\textbf{Student.} A steady dopant profile ahead of a moving interface is a smooth exponential, and central differences are second-order accurate. I do not see how such a scheme could turn that exponential into a zigzag.

\textbf{Lecturer.} Second-order accuracy describes the limit in which the mesh spacing $h$ goes to zero. A zigzag is a property of the solution at one fixed $h$. So we solve the differential equation and the difference equation, both in closed form, and compare their decay over one cell. These are the premises.

\begin{itemize}
\item The problem is one-dimensional. The silicon is at rest in the coordinate $X$ and occupies $X>s(t)$, where $s(t)=vt$ is the oxide interface and $v>0$ is constant.
\item The dopant concentration $C(X,t)$ is a continuous function. It obeys Fick's law with a constant diffusivity $D>0$, without drift in an electric field and without reactions.
\item Far ahead of the interface the concentration is the uniform bulk value $C_b>0$.
\item Seen from the interface, the profile no longer changes with time.
\end{itemize}

\textbf{Student.} Then the equation in silicon is plain diffusion, with no velocity in it. Where does a Peclet number come from?

\textbf{Lecturer.} From the change of frame. Let $x=X-vt$ be the distance ahead of the interface, and write $C(X,t)=c(x,t)$. At fixed $X$, $x$ changes at the rate $-v$, so the chain rule gives
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial c}{\partial t}-v\,\frac{\partial c}{\partial x},
\qquad
\frac{\partial^2 C}{\partial X^2}=\frac{\partial^2 c}{\partial x^2}.
\end{equation}
Putting both into $\partial C/\partial t=D\,\partial^2C/\partial X^2$ yields
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2}+v\,\frac{\partial c}{\partial x}.
\label{eq:moving}
\end{equation}

\textbf{Student.} The interface advances towards positive $x$. Should the velocity term not carry a minus sign?

\textbf{Lecturer.} In this frame the interface rests and the silicon moves towards it with velocity $-v$. The dopant flux, counted positive towards larger $x$, is therefore
\begin{equation}
J=-D\,\frac{\partial c}{\partial x}-v\,c ,
\label{eq:flux}
\end{equation}
and conservation, $\partial c/\partial t=-\partial J/\partial x$, reproduces Eq.~(\ref{eq:moving}) with its plus sign.

Now use steadiness. Define the excess $u(x)=c(x)-C_b$. Since $C_b$ is constant,
\begin{equation}
D\,u''+v\,u'=0 .
\label{eq:ode}
\end{equation}
This is a first-order equation for $u'$, with solution $u'\propto e^{-vx/D}$. One more integration gives $u=A+B\,e^{-vx/D}$. The excess vanishes far ahead, so $A=0$, and with $u_0=u(0)$
\begin{equation}
u(x)=u_0\,e^{-vx/D}.
\label{eq:exact}
\end{equation}
The decay length is $D/v$.

\textbf{Student.} You have left $u_0$ free. For an oxidation front, something must fix it.

\textbf{Lecturer.} A dopant balance at the interface does, given three more premises. Consuming a silicon thickness $\alpha$ produces unit thickness of oxide. Dopant taken up by the oxide stays at rest relative to the oxide. At the interface, the silicon concentration is $m$ times the oxide concentration $C_{\mathrm{ox}}$.

Insert Eq.~(\ref{eq:exact}) into Eq.~(\ref{eq:flux}). The diffusive part is $-Du'=vu$, so
\begin{equation}
J=v\,u-v\,(C_b+u)=-v\,C_b
\label{eq:constflux}
\end{equation}
at every $x$. The oxide thus receives $vC_b$ dopant atoms per unit area and time. Its thickness grows at the rate $v/\alpha$, and each new layer holds $C_{\mathrm{ox}}$, so $C_{\mathrm{ox}}\,v/\alpha=vC_b$. Hence $C_{\mathrm{ox}}=\alpha C_b$, the silicon at the interface holds $m\alpha C_b$, and
\begin{equation}
u_0=(m\alpha-1)\,C_b .
\label{eq:u0}
\end{equation}
For $m\alpha>1$ the dopant piles up in the silicon.

\textbf{Student.} Fine. Now the mesh.

\textbf{Lecturer.} Place nodes at $x_j=jh$, with $j=0$ on the interface, and let the mesh travel with it. Write $u_j$ for the numerical excess at node $j$. Central differences turn Eq.~(\ref{eq:ode}) into
\begin{equation}
D\,\frac{u_{j+1}-2u_j+u_{j-1}}{h^2}+v\,\frac{u_{j+1}-u_{j-1}}{2h}=0 .
\label{eq:central}
\end{equation}
Multiply by $h^2/D$ and define the mesh Peclet number
\begin{equation}
P=\frac{vh}{D},
\end{equation}
which is the cell width in units of the decay length. The result is
\begin{equation}
\left(1+\frac P2\right)u_{j+1}-2u_j+\left(1-\frac P2\right)u_{j-1}=0 .
\label{eq:rec}
\end{equation}

\textbf{Student.} I would try $u_j=r^j$ and solve a quadratic. But you would have to convince me that this finds every solution, including the case where a coefficient vanishes.

\textbf{Lecturer.} Then work with the steps $d_j=u_{j+1}-u_j$. The two outer coefficients in Eq.~(\ref{eq:rec}) add up to 2, so we can split the middle term between them:
\begin{equation}
\left(1+\frac P2\right)(u_{j+1}-u_j)=\left(1-\frac P2\right)(u_j-u_{j-1}).
\end{equation}
Since $1+P/2$ is positive, we may divide by it:
\begin{equation}
d_j=r\,d_{j-1},\qquad r=\frac{1-P/2}{1+P/2}.
\label{eq:r}
\end{equation}
Thus $d_j=r^j d_0$, with $r^0=1$ even when $r=0$. No solution has been lost, because each line is equivalent to the previous one.

For $P>0$ we have $r\neq1$, and summing the geometric series gives
\begin{equation}
u_j=u_0+d_0\,\frac{1-r^j}{1-r}.
\label{eq:sum}
\end{equation}

\textbf{Student.} On paper you would now send the mesh to infinity. My mesh ends after $N$ cells. Perhaps the far boundary suppresses the zigzag.

\textbf{Lecturer.} Let us keep it finite and set $u_N=0$. Equation~(\ref{eq:sum}) at $j=N$ fixes the first step,
\begin{equation}
d_0=-u_0\,\frac{1-r}{1-r^N},
\end{equation}
and putting this back gives
\begin{equation}
u_j=u_0\,\frac{r^j-r^N}{1-r^N}.
\label{eq:finite}
\end{equation}
The denominator is safe because $|r|<1$ for every $P>0$:
\begin{equation}
\left(1+\frac P2\right)^2-\left(1-\frac P2\right)^2=2P>0 .
\end{equation}
So $1-r^N$ is positive. For $r\neq0$ and $j<N$ we also have $|r^j|>|r^N|$, so the numerator has the sign of $r^j$. If $r$ is negative, the excess changes sign from each interior node to the next, whatever the value of $N$. The far boundary does not suppress the zigzag.

As $N\to\infty$ at fixed $j$, $r^N\to0$ and
\begin{equation}
u_j=u_0\,r^j .
\label{eq:discrete}
\end{equation}
The differential equation multiplies the excess by $e^{-P}$ over one cell, by Eq.~(\ref{eq:exact}). The scheme multiplies it by $r$.

\textbf{Student.} And the sign of $r$ is the sign of $1-P/2$.

\textbf{Lecturer.} Yes, which gives three cases. For $P<2$ the factor is positive and the numerical profile falls monotonically in magnitude. For $P=2$ it is zero, and the whole excess disappears within the first cell. For $P>2$ it is negative and the excess alternates in sign. The condition for a positive decay factor is therefore
\begin{equation}
P<2\quad\Longleftrightarrow\quad h<\frac{2D}{v},
\label{eq:limit}
\end{equation}
so a cell must be narrower than two decay lengths.

\textbf{Student.} Could I cure the alternation with a smaller time step?

\textbf{Lecturer.} No time step entered Eq.~(\ref{eq:central}). The alternating profile is the solution of the steady difference equations themselves. A time integration whose steady states satisfy those equations has the same steady profile for any step at which it converges to one.

\textbf{Student.} Then what has become of second-order accuracy?

\textbf{Lecturer.} It is contained in $r$. For $0<P<2$ expand the logarithm:
\begin{equation}
\ln r=\ln\left(1-\frac P2\right)-\ln\left(1+\frac P2\right)
=-P-\frac{P^3}{12}-\frac{P^5}{80}-\dots
\label{eq:log}
\end{equation}
All terms are negative, so $r<e^{-P}$, and the scheme makes the excess decay too fast. At a fixed depth $x=jh$ there are $x/h$ factors, and
\begin{equation}
\ln\frac{u_j}{u_0}=\frac xh\,\ln r=-\frac{vx}{D}\left(1+\frac{P^2}{12}+\dots\right).
\end{equation}
The relative error of the exponent is of order $P^2$, hence of order $h^2$. This series converges for $P<2$, and at $P=2$ the logarithm diverges. Your accuracy argument and the zigzag belong to different ranges of $P$.

\textbf{Student.} Suppose I accept some alternation. A coarser mesh has fewer nodes, so perhaps it dies out sooner.

\textbf{Lecturer.} Count the decay per cell. For $P>2$,
\begin{equation}
|r|=\frac{P-2}{P+2}=1-\frac{4}{P+2},
\end{equation}
which rises towards 1 as $P$ grows, while the true factor $e^{-P}$ falls towards 0. The coarser the mesh, the more cells the alternation crosses before it has dropped by a given factor.

It can also make the concentration itself negative. On a long mesh $c_j=C_b+u_0r^j$. For $u_0>0$ and $r<0$ the lowest value lies at $j=1$, because odd powers of $r$ are negative and their magnitudes decrease with $j$. With $u_0=(m\alpha-1)C_b$, the condition $c_1<0$ reads
\begin{equation}
(m\alpha-1)\,\frac{P-2}{P+2}>1 .
\end{equation}
Multiplying by $P+2$ and collecting the terms in $P$ gives $(m\alpha-2)P>2m\alpha$. For $m\alpha>2$ this means
\begin{equation}
P>P_{\mathrm{neg}}=\frac{2m\alpha}{m\alpha-2}.
\label{eq:neg}
\end{equation}
For $1<m\alpha\le2$ the condition cannot be met, and the profile alternates about $C_b$ without becoming negative.

\textbf{Student.} There must be a way to keep my coarse mesh. What if I take the velocity term from the side the silicon comes from?

\textbf{Lecturer.} The silicon arrives from larger $x$, so you replace $u'$ by $(u_{j+1}-u_j)/h$. The recurrence becomes
\begin{equation}
(1+P)\,u_{j+1}-(2+P)\,u_j+u_{j-1}=0,
\end{equation}
or $(1+P)\,d_j=d_{j-1}$. The decay factor is $1/(1+P)$, which is positive for every $P>0$. But $e^P>1+P$, so this factor exceeds $e^{-P}$, and the excess now decays too slowly.

How does the factor by which the excess is multiplied over one cell change with $P$? The plot shows it for the differential equation and, on a long mesh, for the central and the one-sided scheme; no other parameter enters. The central factor lies below the true one and changes sign at $P=2$, while the one-sided factor lies above the true one and stays positive.

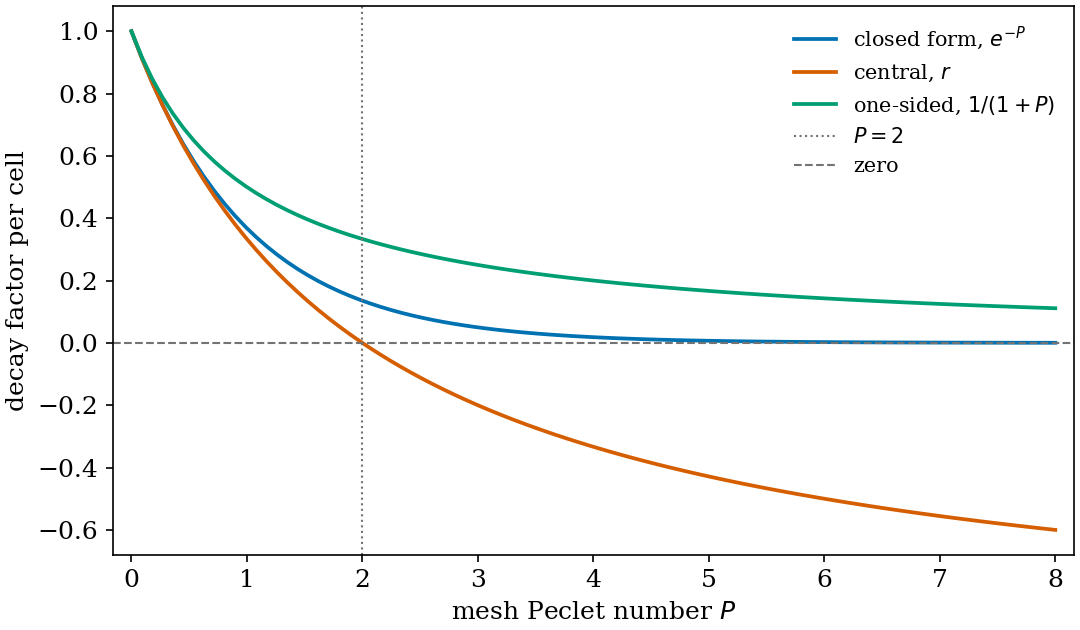

\textbf{Student.} So one scheme is too steep and the other too flat. Can the factor be made right?

\textbf{Lecturer.} For this steady problem, yes. Keep the central form but replace $D$ by a mesh-dependent $\tilde D$, so that $P$ becomes $\tilde P=vh/\tilde D$. Choose $\tilde P/2=\tanh(P/2)$. Then
\begin{equation}
\frac{1-\tilde P/2}{1+\tilde P/2}=\frac{1-\tanh(P/2)}{1+\tanh(P/2)}=e^{-P},
\qquad
\tilde D=D\,\frac{P/2}{\tanh(P/2)} .
\end{equation}
The nodal values then coincide with Eq.~(\ref{eq:exact}) on a long mesh. The limit (\ref{eq:limit}) thus belongs to the central scheme with the unmodified $D$.

\textbf{Student.} Put numbers in. Take antimony ahead of a fast steam oxidation front at 950\,$^\circ$C.

\textbf{Lecturer.} Here is a model of that step. The temperature is $T=$ 1223.2 K. For the diffusivity take $D=D_0\,e^{-E_a/(k_BT)}$ with an assumed prefactor $D_0=$ 0.2 cm$^2$/s and an assumed activation energy $E_a=$ 3.65 eV. The interface advances into the silicon at an assumed $v=$ 0.02 nm/s. The assumed interface parameters are $m=$ 10 and $\alpha=$ 0.44. The results are those of this continuum model.

The diffusivity comes out as $D=$ 0.0183 nm$^2$/s and the decay length as $D/v=$ 0.914 nm. By Eq.~(\ref{eq:limit}), the spacing must stay below $2D/v=$ 1.83 nm.

\textbf{Student.} My mesh has 5 nm cells.

\textbf{Lecturer.} Then $P=$ 5.47, which is above 2, and $r=$ −0.465, where the true factor is 0.00420. The threshold for negative concentrations is $P_{\mathrm{neg}}=$ 3.67, and your mesh exceeds that as well. Compare a spacing of 0.5 nm, for which $P=$ 0.547 and $r=$ 0.570, against a true factor of 0.579. The table lists $c/C_b$ on long meshes at the depths of your first nodes.

\begin{center}
\begin{tabular}{cccc}
\hline
Depth (nm) & Closed form & Cells of 5 nm & Cells of 0.5 nm \\
\hline
0 & 4.400 & 4.400 & 4.400 \\
5.0 & 1.014 & −0.5799 & 1.012 \\
10.0 & 1.000 & 1.734 & 1.000 \\
15.0 & 1.000 & 0.6588 & 1.000 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} My first node inside the silicon holds a negative amount of antimony, and the next one lies above the bulk value again.

\textbf{Lecturer.} The first follows from $P>P_{\mathrm{neg}}$, the second from $u_2=u_0r^2>0$. The finer mesh satisfies $P<2$, so its excess stays positive and decays without changing sign.